# Threshold gain and slope efficiency of a hybrid III-V/silicon laser

A hybrid laser guides one optical mode in a silicon waveguide and in the AlGaInAs quantum wells above it. The wells amplify the mode, and a silicon loop mirror at each end returns part of it. Two quantities follow from the balance of gain and loss: the material gain at which the laser starts, and the optical power gained per unit of additional current.

## Premises and conventions

The hybrid waveguide extends from $z=0$ to $z=L$. Mirror 1 has its reference plane at $z=0$, and mirror 2 at $z=L$. Fields vary as $e^{-i\omega t}$. All gain and loss coefficients refer to power per unit length; field amplitudes carry half of them.

1. One transverse mode oscillates at one frequency $\nu$, with vacuum wavelength $\lambda=c/\nu$. The frequency and the mirror reflectivities stay fixed as the current changes.
2. The wells have a net material gain $g(N)$, which increases with their carrier density $N$. The mode receives the gain $\Gamma g$, where the confinement factor $\Gamma$ is defined as the ratio of modal to material gain. All other losses of the guided mode form the internal loss $\alpha_i$. Absorption between the bands of the wells is already part of $g$.
3. $N$, $\Gamma$ and $\alpha_i$ are uniform along the waveguide and $\alpha_i$ is independent of the current. The temperature is constant.
4. The counterpropagating waves carry powers $P_+(z)$ and $P_-(z)$. Their interference is averaged out in the rate of stimulated emission, so that their powers add.
5. A fraction $\eta_i$ of the injected carriers enters the wells, independent of the current. Carriers recombine there by net stimulated emission into the mode or by other processes, whose total rate $U(N)$ increases with $N$.
6. Spontaneous emission starts the oscillation, but its contribution to the steady modal power is set to zero.
7. The loop mirrors and the transitions to them are lossless, and $0<R_1,R_2<1$.

## Reflectivity of a loop mirror

A loop mirror is a directional coupler whose two output ports are joined by a waveguide. Let $\kappa$ be the fraction of power that crosses over in one passage through the coupler. For a lossless symmetric coupler the amplitude matrix, up to a common phase, is

$$
C=\begin{pmatrix}\sqrt{1-\kappa} & i\sqrt{\kappa}\\ i\sqrt{\kappa} & \sqrt{1-\kappa}\end{pmatrix}.
$$

A wave of unit amplitude in the first input port leaves the coupler with amplitudes $\sqrt{1-\kappa}$ and $i\sqrt\kappa$. The loop exchanges the two ports and adds the phase $\phi$ to both waves. They therefore return to the coupler with amplitudes $i\sqrt\kappa\,e^{i\phi}$ and $\sqrt{1-\kappa}\,e^{i\phi}$.

By reciprocity, the return passage is described by the transpose of $C$, which equals $C$. The amplitude sent back into the first port is

$$
r=e^{i\phi}\left[\sqrt{1-\kappa}\;i\sqrt\kappa+i\sqrt\kappa\,\sqrt{1-\kappa}\right]
=2i\,e^{i\phi}\sqrt{\kappa(1-\kappa)},
$$

and the amplitude leaving through the second port is

$$
t=e^{i\phi}\left[(i\sqrt\kappa)^2+(1-\kappa)\right]=e^{i\phi}(1-2\kappa).
$$

Hence

$$
R=|r|^2=4\kappa(1-\kappa),\qquad T=|t|^2=(1-2\kappa)^2,\qquad R+T=1.
$$

The last relation follows by expanding both terms. It means that all power which a mirror does not reflect appears at its output port. Each mirror has its own coupling fraction, $\kappa_1$ or $\kappa_2$.

## Threshold from one round trip

Let $\beta$ be the propagation constant of the guided mode. Over the length $L$ a wave acquires the amplitude factor

$$
\exp\left[i\beta L+\tfrac12(\Gamma g-\alpha_i)L\right].
$$

One round trip contains two such passages and one reflection at each mirror. In a steady oscillation the wave must reproduce itself:

$$
r_1r_2\exp\left[2i\beta L+(\Gamma g-\alpha_i)L\right]=1.
$$

This complex equation contains two real conditions. With $\phi_{r1}$ and $\phi_{r2}$ as the phases of $r_1$ and $r_2$, its phase requires

$$
2\beta L+\phi_{r1}+\phi_{r2}=2\pi m,
$$

with integer $m$, and so determines the possible frequencies. Its modulus requires

$$
\sqrt{R_1R_2}\;e^{(\Gamma g-\alpha_i)L}=1.
$$

Taking the logarithm and solving for the modal gain gives

$$
\boxed{\;\Gamma g_{\rm th}=\alpha_i+\alpha_m,\qquad
\alpha_m=\frac{1}{2L}\ln\frac{1}{R_1R_2}\;}
$$

The mirror loss $\alpha_m$ is positive because $R_1R_2<1$. It spreads the loss through the two ends evenly over the length of the waveguide. The factor $2L$ is the length of hybrid waveguide covered in one round trip.

## Output power and power in the waveguide

At threshold gain, the net modal gain is $\Gamma g_{\rm th}-\alpha_i=\alpha_m$. The two powers therefore satisfy

$$
\frac{dP_+}{dz}=\alpha_mP_+,\qquad
\frac{dP_-}{dz}=-\alpha_mP_-,
$$

with the mirror conditions

$$
P_+(0)=R_1P_-(0),\qquad P_-(L)=R_2P_+(L).
$$

Define the integrated power

$$
J=\int_0^L\left[P_+(z)+P_-(z)\right]dz.
$$

Subtracting the second differential equation from the first gives $d(P_+-P_-)/dz=\alpha_m(P_++P_-)$. Integration over the waveguide yields

$$
\alpha_mJ=P_+(L)-P_-(L)+P_-(0)-P_+(0).
$$

The mirror conditions turn the right-hand side into

$$
\alpha_mJ=(1-R_2)P_+(L)+(1-R_1)P_-(0).
$$

Because $T_j=1-R_j$, the two terms are the output powers $P_2$ and $P_1$. Thus

$$
P_{\rm out}=P_1+P_2=\alpha_mJ.
$$

The power absorbed or scattered inside the waveguide is $\alpha_iJ$. The power supplied by net stimulated emission is $\Gamma g_{\rm th}J=(\alpha_i+\alpha_m)J$. Of this supplied power, the fraction that leaves through the two mirrors is

$$
\frac{P_{\rm out}}{\Gamma g_{\rm th}J}=\frac{\alpha_m}{\alpha_i+\alpha_m}.
$$

This step does not require equal mirrors or a uniform power along $z$. The exponential growth of both waves is contained in $J$.

## Carrier balance above threshold

The injected current $I$ supplies $\eta_iI/q$ carriers per unit time to the wells, where $q$ is the elementary charge. Each net stimulated event removes one electron–hole pair and adds one photon of energy $h\nu$. In the steady state,

$$
\frac{\eta_iI}{q}=U(N)+\frac{\Gamma g(N)J}{h\nu}.
$$

Let $N_{\rm th}$ be the density at which $g(N_{\rm th})=g_{\rm th}$. It is unique because $g$ increases with $N$. At the onset of oscillation $J=0$, so the threshold current is

$$
I_{\rm th}=\frac{qU(N_{\rm th})}{\eta_i}.
$$

For $I<I_{\rm th}$ no steady oscillation is possible. A nonzero $J$ would require $g=g_{\rm th}$ and hence $N=N_{\rm th}$, but the carrier balance would then make $J$ negative.

For $I>I_{\rm th}$ a state with $J=0$ would have $U(N)>U(N_{\rm th})$. Its carrier density and gain would exceed their threshold values, and a small guided wave would grow on each round trip. A steady oscillation with $J>0$ must instead satisfy the round-trip condition. This clamps the gain at $g_{\rm th}$ and the carrier density at $N_{\rm th}$.

With $N=N_{\rm th}$, the recombination term is $U(N_{\rm th})=\eta_iI_{\rm th}/q$. Subtracting it from the carrier balance leaves

$$
\frac{\eta_i(I-I_{\rm th})}{q}=\frac{(\alpha_i+\alpha_m)J}{h\nu}.
$$

Solving for $J$ and inserting the result into $P_{\rm out}=\alpha_mJ$ gives

$$
P_{\rm out}=\eta_i\,\frac{h\nu}{q}\,
\frac{\alpha_m}{\alpha_i+\alpha_m}\,(I-I_{\rm th}),
\qquad I>I_{\rm th}.
$$

The slope efficiency is the derivative of output power with respect to current. The differential quantum efficiency $\eta_d$ counts emitted photons per additional injected electron:

$$
\boxed{\;
\frac{dP_{\rm out}}{dI}=\frac{h\nu}{q}\,\eta_d,\qquad
\eta_d=\eta_i\frac{\alpha_m}{\alpha_i+\alpha_m}
\;}
$$

Both quantities are summed over the two outputs. The slope efficiency has the unit W/A, whereas $\eta_d$ has no unit.

## Division between the two outputs

The power at one port follows from the same wave solution. The equation for $P_+$ and the threshold condition give

$$
P_+(L)=P_+(0)e^{\alpha_mL}=\frac{P_+(0)}{\sqrt{R_1R_2}}.
$$

At the first mirror, $P_-(0)=P_+(0)/R_1$. The output powers are thus

$$
P_1=\frac{1-R_1}{R_1}P_+(0),\qquad
P_2=\frac{1-R_2}{\sqrt{R_1R_2}}P_+(0).
$$

Let $F_2=P_2/(P_1+P_2)$. Multiplying both powers by $R_1\sqrt{R_2}/P_+(0)$ gives

$$
F_2=\frac{(1-R_2)\sqrt{R_1}}
{(1-R_2)\sqrt{R_1}+(1-R_1)\sqrt{R_2}}.
$$

The denominator factors as

$$
\sqrt{R_1}+\sqrt{R_2}-\sqrt{R_1R_2}\left(\sqrt{R_1}+\sqrt{R_2}\right)
=(\sqrt{R_1}+\sqrt{R_2})(1-\sqrt{R_1R_2}),
$$

and hence

$$
F_2=\frac{(1-R_2)\sqrt{R_1}}
{(\sqrt{R_1}+\sqrt{R_2})(1-\sqrt{R_1R_2})},\qquad F_1=1-F_2.
$$

The slope efficiency at port $j$ is $F_j\,dP_{\rm out}/dI$. For equal mirrors, $F_1=F_2=1/2$.

## Consequences for the choice of mirrors

For fixed $\alpha_i>0$, $\Gamma$ and $\eta_i$, differentiation gives

$$
\frac{\partial g_{\rm th}}{\partial\alpha_m}=\frac1\Gamma>0,\qquad
\frac{\partial\eta_d}{\partial\alpha_m}
=\frac{\eta_i\alpha_i}{(\alpha_i+\alpha_m)^2}>0.
$$

A larger mirror loss therefore raises the slope efficiency and the required material gain together. Substituting $\alpha_m=\Gamma g_{\rm th}-\alpha_i$ into $\eta_d$ expresses the same connection as

$$
\eta_d=\eta_i\left(1-\frac{\alpha_i}{\Gamma g_{\rm th}}\right).
$$

The length enters through $\alpha_m$. Taking the reciprocal of $\eta_d$ gives

$$
\frac1{\eta_d}=\frac1{\eta_i}
\left[1+\frac{2\alpha_iL}{\ln(1/(R_1R_2))}\right].
$$

For lasers that differ in length alone, $1/\eta_d$ is a straight line in $L$. Its intercept is $1/\eta_i$. The ratio of its slope to its intercept is $2\alpha_i/\ln(1/(R_1R_2))$, which determines $\alpha_i$ when the reflectivities are known.

## Change caused by loss in the loops

Premise 7 can be relaxed by letting a fraction $A_j$ of the power survive one passage around loop $j$. Both directions cover the same loop, so each amplitude is multiplied by $\sqrt{A_j}$. The mirror coefficients become

$$
R_j=4A_j\kappa_j(1-\kappa_j),\qquad
T_j=A_j(1-2\kappa_j)^2,\qquad R_j+T_j=A_j.
$$

The threshold formula keeps its form with these reflectivities. The power $\alpha_mJ$ now includes the power lost in the loops as well as useful output. Of the power not reflected at mirror $j$, the fraction $T_j/(1-R_j)$ reaches its port. The efficiency summed over both useful outputs is therefore

$$
\eta_{d,\rm use}=\eta_i\frac{\alpha_m}{\alpha_i+\alpha_m}
\left[F_1\frac{T_1}{1-R_1}+F_2\frac{T_2}{1-R_2}\right],
$$

where $F_1$ and $F_2$ are the shares of $\alpha_mJ$ calculated above. For $A_1=A_2=1$ the bracket equals one, and the earlier result returns.

## Numerical illustration

Consider a model laser with AlGaInAs wells on silicon, emitting at 1550 nm. Its hybrid waveguide is 1 mm long, and its loop mirrors are lossless. The assumed coupling fractions are $\kappa_1=$ 0.35 and $\kappa_2=$ 0.1. The assumed internal loss is 8 cm$^{-1}$, the assumed confinement factor is 0.05, and the assumed injection efficiency $\eta_i$ is 0.7.

The loop formula gives $R_1=$ 0.910 and $R_2=$ 0.360. These reflectivities and the waveguide length determine the mirror loss $\alpha_m=$ 5.58 cm$^{-1}$. The required modal gain is the sum of the two losses, 13.6 cm$^{-1}$. Division by the confinement factor gives the threshold material gain

$g_{\rm th}=$ 272 cm$^{-1}$.

The fraction of the net stimulated emission that leaves through the mirrors is 0.411. Multiplication by the injection efficiency gives $\eta_d=$ 0.288. The photon energy is 0.800 eV, so $h\nu/q$ is 0.800 V. The slope efficiencies are:

| Output | Share of output power | Slope efficiency (W/A) |
|---|---:|---:|
| Mirror 1 | 0.0813 | 0.0187 |
| Mirror 2 | 0.919 | 0.211 |
| Both | 1 | 0.230 |

At a current 50 mA above threshold, net stimulated emission supplies 28.0 mW to the mode. Of this power, 16.5 mW is lost inside the waveguide and 11.5 mW leaves through the two mirrors. Mirror 2 delivers 10.6 mW. These values belong to the model laser, since they rest on its assumed parameters.

The plot below shows the slope efficiency summed over both outputs against the threshold material gain as the mirror loss varies, for three internal losses, with $\lambda=$ 1550 nm, $\Gamma=$ 0.05 and $\eta_i=$ 0.7 held fixed. Each curve rises ever more slowly towards the limit $\eta_ih\nu/q=$ 0.560 W/A, so further increases in mirror loss bring less and less slope efficiency for the same additional gain. At the threshold gain of the model laser, a lower internal loss gives a markedly higher slope efficiency.

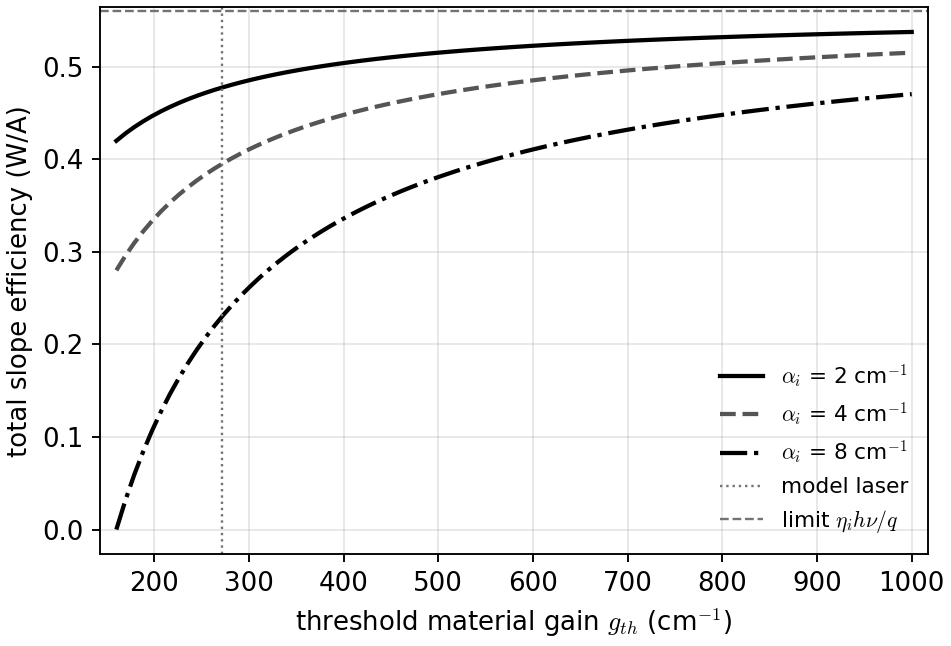

